# Reading the sheet under a Ni/Au contact from its far end

**Lecturer:** A Ni/Au contact on p-GaN has length $d$ = 10 µm along the current and width $W$ = 100 µm. Suppose its front resistance is $R_c$ = 2300 Ω and its end resistance is $R_E$ = 500 Ω. I want the sheet resistance $R_{sk}$ of the p-GaN under the metal. Then we change one thing at a time and predict the response:

1. The end reading comes out 5% higher, at the same front reading.
2. The specific contact resistivity $\rho_c$ is halved, at the same $R_{sk}$.
3. $R_{sk}$ is doubled, at the same $\rho_c$.
4. The contact is made twice as long, with the same $\rho_c$ and $R_{sk}$.

**Student:** Why do I need the end resistance at all? Isn't $R_c$ enough?

**Lecturer:** Let's derive both and count unknowns. The premises are a metal at one potential, a linear interface with uniform $\rho_c$, a thin layer with uniform $R_{sk}$, and flow along $x$ alone. Current $I$ enters the layer under the metal at the front edge, $x=0$. None leaves at the back edge, $x=d$. Let $V(x)$ be the potential of the layer minus that of the metal, and $i(x)$ the current still in the layer. Ohm's law along the layer and through the interface gives

$$\frac{dV}{dx}=-\frac{R_{sk}}{W}\,i,\qquad \frac{di}{dx}=-\frac{W}{\rho_c}\,V .$$

Together they give $V''=V/L_T^2$ with the transfer length $L_T=\sqrt{\rho_c/R_{sk}}$. With $i(0)=I$ and $i(d)=0$ the solution is

$$V(x)=\frac{I\rho_c}{W L_T}\,\frac{\cosh[(d-x)/L_T]}{\sinh(d/L_T)} .$$

The front resistance is defined as $R_c=V(0)/I$ and the end resistance as $R_E=V(d)/I$. Write $u=d/L_T$ and $Z=\rho_c/(WL_T)=\sqrt{\rho_cR_{sk}}/W$. Then

$$R_c=Z\coth u,\qquad R_E=\frac{Z}{\sinh u}.$$

So $R_c$ alone is one equation for two unknowns, $\rho_c$ and $R_{sk}$. The end resistance supplies the second equation.

**Student:** But the back edge is buried under metal. How can I read $V(d)$ there?

**Lecturer:** Put a third contact on the p-GaN beyond the back edge and connect a voltmeter that draws no current between it and the metal. The layer beyond $x=d$ carries no current, so it sits at the potential it has at $x=d$. The third contact carries none either, so its interface adds no voltage. The meter reads $V(d)$.

**Student:** Fine. Now undo the hyperbolic functions.

**Lecturer:** Divide the two resistances, and $Z$ drops out:

$$\frac{R_c}{R_E}=\cosh u\quad\Rightarrow\quad \frac{d}{L_T}=\operatorname{arccosh}\frac{R_c}{R_E}.$$

We take the positive root because $d$ and $L_T$ are lengths. The end resistance then gives $\rho_c$, and the definition of $L_T$ gives the sheet:

$$\rho_c=W L_T R_E\sinh\frac{d}{L_T},\qquad R_{sk}=\frac{\rho_c}{L_T^2}.$$

Since $R_E\sinh u=Z=\sqrt{R_c^2-R_E^2}$, the sheet resistance follows directly from the readings:

$$R_{sk}=\frac{W}{d}\,\operatorname{arccosh}\!\left(\frac{R_c}{R_E}\right)\sqrt{R_c^2-R_E^2}.$$

Our readings give $u$ = 2.21, $L_T$ = 4.53 µm, $\rho_c$ = 0.0102 Ω cm² and $R_{sk}$ = 4.96 × 10⁴ Ω per square.

## Change 1: a higher end reading

**Student:** A higher resistance reading should mean a more resistive sheet, shouldn't it?

**Lecturer:** Look at the two factors that contain $R_E$. If $R_E$ rises at fixed $R_c$, the ratio $R_c/R_E$ falls, and so does its arccosh. The square root falls too. The inferred $R_{sk}$ must therefore go down.

**Student:** That's the sign. What about the size?

**Lecturer:** Differentiate $\cosh u=R_c/R_E$ at fixed $R_c$. This gives $du=-\coth u\;dR_E/R_E$. The square root contributes $dZ/Z=-(1/\sinh^2u)\,dR_E/R_E$. Because $R_{sk}\propto uZ$,

$$\frac{dR_{sk}}{R_{sk}}=-\left(\frac{\coth u}{u}+\frac{1}{\sinh^2u}\right)\frac{dR_E}{R_E}.$$

The bracket is 0.514 here, so the first-order prediction is a drop of 2.57%.

**Student:** And if I put the new reading into the full formula?

**Lecturer:** It gives 4.83 × 10⁴ Ω per square, a drop of 2.52%. The inferred $\rho_c$ goes the other way, to 0.0104 Ω cm². A flatter voltage profile is read as a longer transfer length, which calls for a more resistive interface over a less resistive sheet.

## Change 2: half the contact resistivity

**Student:** Now the interface itself improves. Both resistances fall, I suppose, but do they fall by the same factor?

**Lecturer:** Halving $\rho_c$ divides $Z$ by $\sqrt2$ and multiplies $u$ by $\sqrt2$. Start with the front. The function $\coth u$ decreases with $u$ but stays above 1, so the new front resistance lies between $Z/\sqrt2$ and $R_c/\sqrt2$. That is between 1587 Ω and 1626 Ω.

For the end we need the growth of $\sinh u$ when $u$ is multiplied by some $\lambda>1$:

$$\frac{\sinh\lambda u}{\sinh u}=e^{(\lambda-1)u}\,\frac{1-e^{-2\lambda u}}{1-e^{-2u}}>e^{(\lambda-1)u}.$$

With $\lambda=\sqrt2$, the new end resistance lies below $R_E\,e^{-(\sqrt2-1)u}/\sqrt2$, which is 141.7 Ω.

**Student:** So the end reacts more strongly. Let me compute. I get a front resistance of 1594 Ω and an end resistance of 140.3 Ω.

**Lecturer:** Both obey the bounds. Now put those two values into the recovery formula.

**Student:** It returns 4.96 × 10⁴ Ω per square, the same as before. Yet both readings moved. Why didn't the sheet?

**Lecturer:** The ratio of the readings rose, so $u$ rose by $\sqrt2$. Meanwhile $\sqrt{R_c^2-R_E^2}=Z$ fell by $\sqrt2$. The formula multiplies the two, and the changes cancel. This is how the pair of readings separates a change of the interface from a change of the sheet.

## Change 3: twice the sheet resistance

**Student:** This time the material under the metal gets more resistive. Surely the end resistance has to rise?

**Lecturer:** Two effects compete. A given current in the layer now drops more voltage per length. But the path along the layer has become harder compared with the path up into the metal, so less current gets near the back edge. The end voltage is set by the current density that crosses the interface there, because $V(d)$ is $\rho_c$ times that density, and $\rho_c$ has not changed.

**Student:** Then which effect wins?

**Lecturer:** Doubling $R_{sk}$ multiplies both $Z$ and $u$ by $\sqrt2$. The function $\sinh u$ is zero at $u=0$ and curves upward for $u>0$, so $\sinh(\sqrt2u)>\sqrt2\sinh u$. The denominator of $R_E=Z/\sinh u$ grows more than the numerator, and the end resistance falls for any positive $u$. The exponential bound puts it below 283.4 Ω.

**Student:** And the front?

**Lecturer:** It lies between $\sqrt2\,Z$ and $\sqrt2\,R_c$, which is between 3175 Ω and 3253 Ω. The lower bound is already above the old $R_c$, so the front resistance rises.

**Student:** The calculation gives 3187 Ω at the front and 280.5 Ω at the end. Those are twice the values from change 2!

**Lecturer:** They have to be. Both changes multiply $u$ by the same $\sqrt2$, while $Z$ is divided by $\sqrt2$ in one and multiplied by $\sqrt2$ in the other. The ratio $R_c/R_E$ is therefore the same in both cases and cannot tell them apart. The scale of the resistances can: the recovery formula now returns 9.91 × 10⁴ Ω per square, twice the original sheet resistance.

## Change 4: twice the length

**Student:** A contact of twice the area should have half the front resistance.

**Lecturer:** That would follow if the current crossed the interface uniformly. Here $Z$ does not depend on $d$, and $R_c=Z\coth u$ cannot fall below $Z$ = 2245 Ω. So the front resistance drops by less than 55.0 Ω. At the end, the exponential bound with $\lambda=2$ puts the new value below $R_Ee^{-u}$, or 55.0 Ω.

**Student:** Can I get the new values without finding $u$ first?

**Lecturer:** Yes. Use $\sinh2u=2\sinh u\cosh u$ and $\coth u-\coth2u=1/\sinh2u$:

$$R_E(2d)=\frac{R_E^2}{2R_c},\qquad R_c(2d)=R_c-R_E(2d).$$

The end resistance becomes 54.3 Ω and the front resistance 2246 Ω. The front loses as many ohms as remain at the new end.

The potential per current, $V(x)/I$, is plotted on a logarithmic scale against $x/d$ for the original contact ($d$ = 10 µm, $\rho_c$ = 0.0102 Ω cm², $R_{sk}$ = 4.96 × 10⁴ Ω per square) and for changes 2 to 4, each altering one of these three values at fixed $W$ = 100 µm. Each curve starts at $R_c$ on the left and ends at $R_E$ on the right. Doubling $R_{sk}$ raises the front and lowers the end, so its curve crosses the original one, while doubling $d$ hardly moves the front but pulls the end far down.

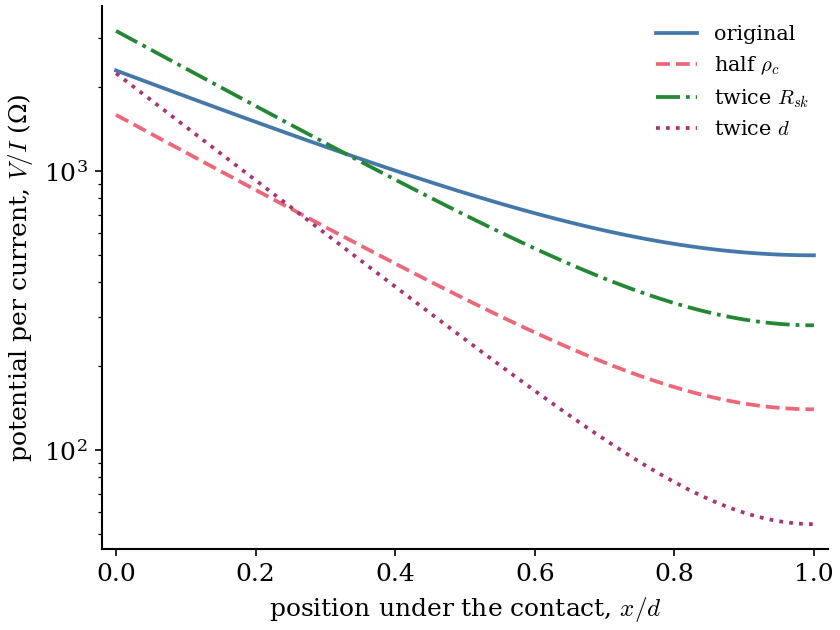

**Student:** In change 1 the bracket multiplied the relative error. It gets smaller as $u$ grows, so shouldn't I choose the longer contact to measure $R_{sk}$?

**Lecturer:** That holds for an equal *relative* error. Suppose instead that the end reading carries a fixed offset of +10 Ω at either length. Doubling the length reduces the bracket from 0.514 to 0.227, but it divides $R_E$ by $2R_c/R_E$ = 9.20, so the relative error grows by that factor.

**Student:** So the offset wins. With the full formula, the inferred $R_{sk}$ is too low by 1.02% on the original contact and by 3.84% on the long one.

**Lecturer:** For these readings and this offset, the shorter contact gives the better value of the sheet resistance. Here are the four responses together, without the offset:

| Case | $R_c$ (Ω) | $R_E$ (Ω) | Recovered $R_{sk}$ (Ω per square) |
|---|---|---|---|
| Original | 2300 | 500 | 4.96 × 10⁴ |
| 1. Higher end reading | 2300 | 525 | 4.83 × 10⁴ |
| 2. Half $\rho_c$ | 1594 | 140 | 4.96 × 10⁴ |
| 3. Twice $R_{sk}$ | 3187 | 281 | 9.91 × 10⁴ |
| 4. Twice $d$ | 2246 | 54.3 | 4.96 × 10⁴ |